# Why does the load on a level coupon sit ahead of its centre when the polishing pad relaxes?

**Question.** I press a flat test coupon, 20 mm long, into a polishing pad that slides beneath it at 0.5 m/s. The holder keeps the coupon level. If the pad were a bed of independent elastic springs, the pressure would be uniform and its resultant would pass through the middle of the coupon. My pad model also has a part of its stiffness that relaxes with time. Where does the resultant act then, and how does the answer depend on speed? Does it matter that the same pad track comes round again?

---

**Answer.** The resultant moves toward the leading edge, because the pad there has been compressed most recently and has relaxed least. For a coupon of length $L$, speed $V$ and relaxation time $T$, its distance $\bar x$ from the leading edge is

$$
\frac{\bar x}{L}=\frac{\tfrac12+r a^2\left[1-\left(1+\tfrac1a\right)e^{-1/a}\right]}{1+r a\left(1-e^{-1/a}\right)},\qquad a=\frac{VT}{L},
$$

where $r>0$ is the ratio of relaxing to equilibrium stiffness. A returning track keeps this form and replaces $r$ by a smaller value, found in section 6.

## Premises and conventions

- **Geometry.** The coordinate $x$ runs along the coupon from the leading edge, $x=0$, to the trailing edge, $x=L$. The leading edge is the one that meets incoming pad. Seen from the coupon, the pad moves in the $+x$ direction at constant speed $V$. Nothing varies across the width.
- **Winkler pad.** Each pad element responds to its own compression $w$ and is not coupled to its neighbours. Stiffness means pressure per unit compression.
- **Relaxation.** An element is a spring of stiffness $k$ in parallel with a Maxwell branch, which is a spring of stiffness $rk$ in series with a dashpot. The branch has relaxation time $T$.
- **Level coupon.** The face is flat and level, its edges are sharp, and it is held at constant depth $d$ below the free pad surface.
- **Fresh pad.** Elements arrive uncompressed and free of stress. Section 6 removes this premise.

## 1. One pad element

Let $q$ be the pressure carried by the Maxwell branch. The total pressure is

$$
p=kw+q .
$$

The two parts of the branch carry the same pressure, and their compression rates add. The spring contributes $\dot q/(rk)$ and the dashpot $q/(rkT)$, so $\dot w=\dot q/(rk)+q/(rkT)$, or

$$
\dot q=rk\,\dot w-\frac{q}{T}. \tag{1}
$$

Let the element pass under the leading edge at $t=0$. Its compression then rises from $0$ to $d$ in a time $\varepsilon$ that tends to zero. Integrating (1) over this interval gives

$$
q(\varepsilon)-q(0)=rkd-\frac1T\int_0^{\varepsilon}q\,dt .
$$

During the rise $q$ stays between $0$ and $rkd$, so the last integral is at most $rkd\,\varepsilon$ and vanishes with $\varepsilon$. With $q(0)=0$, the branch therefore starts at $q(0^+)=rkd$.

Under the level face $w=d$ is constant, so (1) reduces to $\dot q=-q/T$. Hence

$$
q=rkd\,e^{-t/T},\qquad p=kd\left(1+r e^{-t/T}\right). \tag{2}
$$

## 2. From contact time to position

An element found at $x$ entered a time $t=x/V$ earlier. Substituting this into (2), with $VT=aL$, gives the steady pressure profile

$$
p(x)=kd\left(1+r e^{-x/(aL)}\right),\qquad 0<x<L. \tag{3}
$$

The pressure falls from the leading edge to the trailing edge. It is positive throughout, so the whole face stays in contact without any need for adhesion.

## 3. Load and first moment

The load per unit width is

$$
F'=\int_0^L p\,dx
=kd\left[L+r\,aL\left(1-e^{-1/a}\right)\right]
=kdL\,D, \tag{4}
$$

$$
D=1+ra\left(1-e^{-1/a}\right).
$$

The first moment about the leading edge needs one integration by parts:

$$
\begin{aligned}
\int_0^L x\,e^{-x/(aL)}dx
&=\left[-aL\,x\,e^{-x/(aL)}\right]_0^L+aL\int_0^L e^{-x/(aL)}dx\\
&=-aL^2e^{-1/a}+a^2L^2\left(1-e^{-1/a}\right)\\
&=a^2L^2\left[1-\left(1+\tfrac1a\right)e^{-1/a}\right].
\end{aligned}
$$

The uniform part of (3) contributes $kdL^2/2$. Together,

$$
\int_0^L x\,p\,dx=kdL^2\left\{\tfrac12+ra^2\left[1-\left(1+\tfrac1a\right)e^{-1/a}\right]\right\}. \tag{5}
$$

The centroid is the moment (5) divided by the load (4). The factor $kdL$ cancels and leaves the formula stated at the top. Neither $k$ nor $d$ survives: in this linear model, pressing harder scales the whole profile and leaves its centroid in place.

## 4. The shift is toward the leading edge

Define the fractional shift $\delta=\tfrac12-\bar x/L$, positive toward the leading edge, and write $E=e^{-1/a}$. Putting both terms over $D$ gives

$$
\begin{aligned}
\delta
&=\frac rD\left\{\frac a2(1-E)-a^2\left[1-\left(1+\tfrac1a\right)E\right]\right\}\\
&=\frac rD\left\{\frac a2(1+E)-a^2(1-E)\right\}.
\end{aligned}
$$

Now set $u=1/(2a)=L/(2VT)$. Then $1+E=2e^{-u}\cosh u$ and $1-E=2e^{-u}\sinh u$, so the braces become

$$
\frac{e^{-u}}{2u^2}\left(u\cosh u-\sinh u\right),
\qquad\text{while}\qquad
D=1+\frac{r e^{-u}\sinh u}{u}.
$$

Multiplying numerator and denominator by $2u^2e^{u}$ yields

$$
\delta=\frac{r\left(u\cosh u-\sinh u\right)}{2u\left(u e^{u}+r\sinh u\right)}. \tag{6}
$$

The denominator is positive. The function $h(u)=u\cosh u-\sinh u$ has $h(0)=0$ and $h'(u)=u\sinh u>0$ for $u>0$, so the numerator is positive too. Thus $\delta>0$ at every finite, nonzero speed.

## 5. Slow and fast sliding

**Slow, $a\to0$.** Here $E$ vanishes faster than any power of $a$, and $D\to1$. The form of $\delta$ written with $E$ gives

$$
\delta\simeq\frac{ra}{2}.
$$

The relaxing branch adds a load per width $rkd\,VT$ close to the leading edge. That is a fraction $ra$ of the equilibrium load $kdL$, and it acts half a coupon length ahead of the centre.

**Fast, $a\to\infty$.** Here $u\to0$ and $h(u)\simeq u^3/3$, while the denominator of (6) tends to $2u^2(1+r)$. Hence

$$
\delta\simeq\frac{ru}{6(1+r)}=\frac{r}{12(1+r)a}.
$$

The pad leaves before it can relax, so the profile approaches a uniform pressure $(1+r)kd$.

The shift is continuous in $V$, positive at intermediate speeds, and zero in both limits. It therefore has a maximum at some intermediate speed. Raising the speed can increase or decrease the shift, depending on the side of the maximum from which one starts.

The scaled speed $a=VT/L$ is varied on a logarithmic axis, and the fractional shift $\delta$ is plotted for a fresh pad with assumed stiffness ratios $r=$ 0.5, 1 and 2. Each curve rises from zero to a single maximum and falls back toward zero, and a larger $r$ gives a larger shift at every speed.

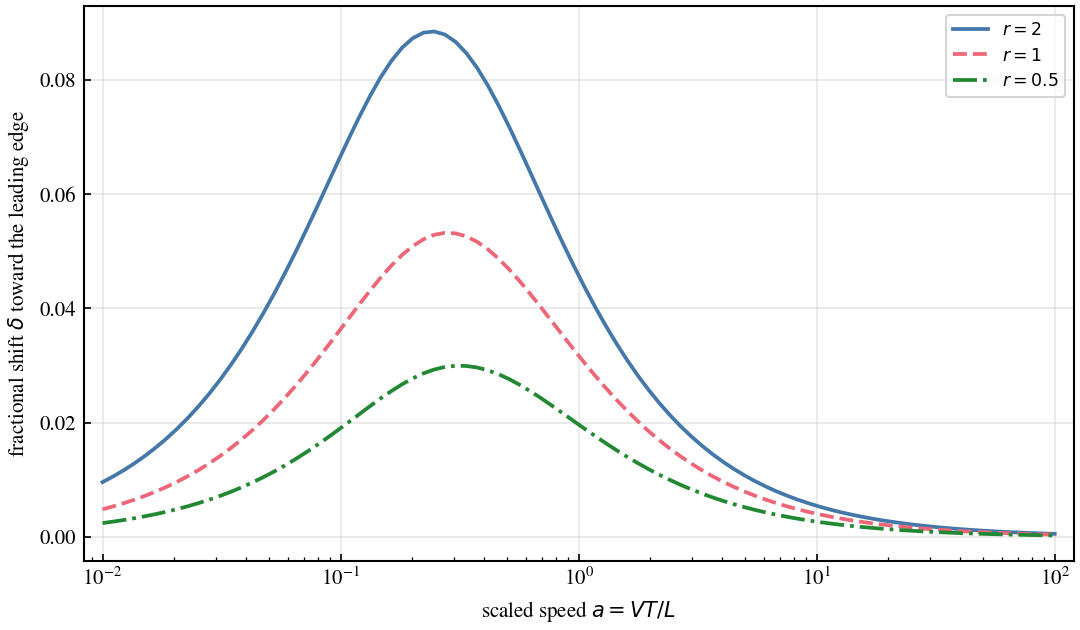

## 6. When the same track returns

Suppose an element spends a time $t_f$ free of load between passes. Let its branch pressure just after one entry be $r_n kd$, where $n$ counts passes. On the first pass $r_1=r$. At the trailing edge the branch pressure has decayed to $r_nkdE$.

**Release.** The pressure drops to zero at once. The compression jumps from $d$ to $w_e$, and by the jump argument of section 1 the branch pressure changes by $rk(w_e-d)$. Zero total pressure requires

$$
kw_e+r_nkdE+rk(w_e-d)=0
\quad\Rightarrow\quad
\frac{w_e}{d}=\frac{r-r_nE}{1+r}.
$$

**Recovery.** While the surface is free, $q=-kw$. Equation (1) becomes $-k\dot w=rk\dot w+kw/T$, so

$$
\dot w=-\frac{w}{(1+r)T}.
$$

The compression left on arrival is $w_0=g\,w_e$, with $g=e^{-t_f/[(1+r)T]}$.

**Next entry.** The branch arrives with $q=-kw_0$ and gains $rk(d-w_0)$. Therefore

$$
r_{n+1}=r-(1+r)\frac{w_0}{d}=r(1-g)+gE\,r_n .
$$

This relation keeps $r_n$ between $0$ and $r$, so $w_0<d$ and contact still begins at the leading edge. Each pass multiplies the distance from the fixed point by $gE<1$. At constant depth the sequence therefore converges to

$$
r_\infty=r\,\frac{1-g}{1-gE}. \tag{7}
$$

In this settled state the profile is again (3), with $r_\infty$ in place of $r$. The same replacement applies in the centroid formula and in $D$. From (7),

$$
1-\frac{r_\infty}{r}=\frac{g(1-E)}{1-gE}<g ,
$$

so the relative reduction of $r$ is smaller than $g$.

## 7. What the holder must supply

Let $F$ be the total downward load, including the coupon's weight, and let it act through the centre. The pad's upward resultant acts a distance $L\delta$ ahead of the centre and tends to lift the leading edge. To keep the coupon level, the holder must supply a couple

$$
M=FL\delta \tag{8}
$$

that presses the leading edge down. Friction lies in the plane of the face and has no moment about an axis in that plane. Equation (8) takes the holder's horizontal reaction to act in the same plane.

If the mean pressure $\bar p=F'/L$ is prescribed instead of the depth, (4) gives $kd=\bar p/D$, and the profile is

$$
p(x)=\frac{\bar p}{D}\left(1+r e^{-x/(aL)}\right).
$$

## 8. Numerical illustration

Take a square coupon of side 20 mm, a speed of 0.5 m/s and a mean pressure of 20 kPa. For the model pad I assume $r=$ 0.5, $T=$ 20 ms and a free time between passes of 1 s. The results belong to this model pad.

The transit time is $L/V=$ 40 ms, which gives $a=$ 0.500. The recovery factor is $g=$ 3.34 × 10⁻¹⁵. Since this bounds the relative reduction of $r$, I use the fresh-pad value of $r$.

| Quantity | Value |
|---|---|
| Load factor $D$ | 1.216 |
| Centroid $\bar x/L$ | 0.4722 |
| Centroid from leading edge | 9.444 mm |
| Shift ahead of centre | 0.556 mm |
| Pressure at leading edge | 24.7 kPa |
| Pressure at trailing edge | 17.6 kPa |
| Total load $F=\bar pL^2$ | 8 N |
| Levelling couple $M$ | 4.45 mN m |

The resultant therefore acts 0.556 mm ahead of the coupon's centre, and the holder needs a couple of 4.45 mN m, pressing the leading edge down, to keep the coupon level.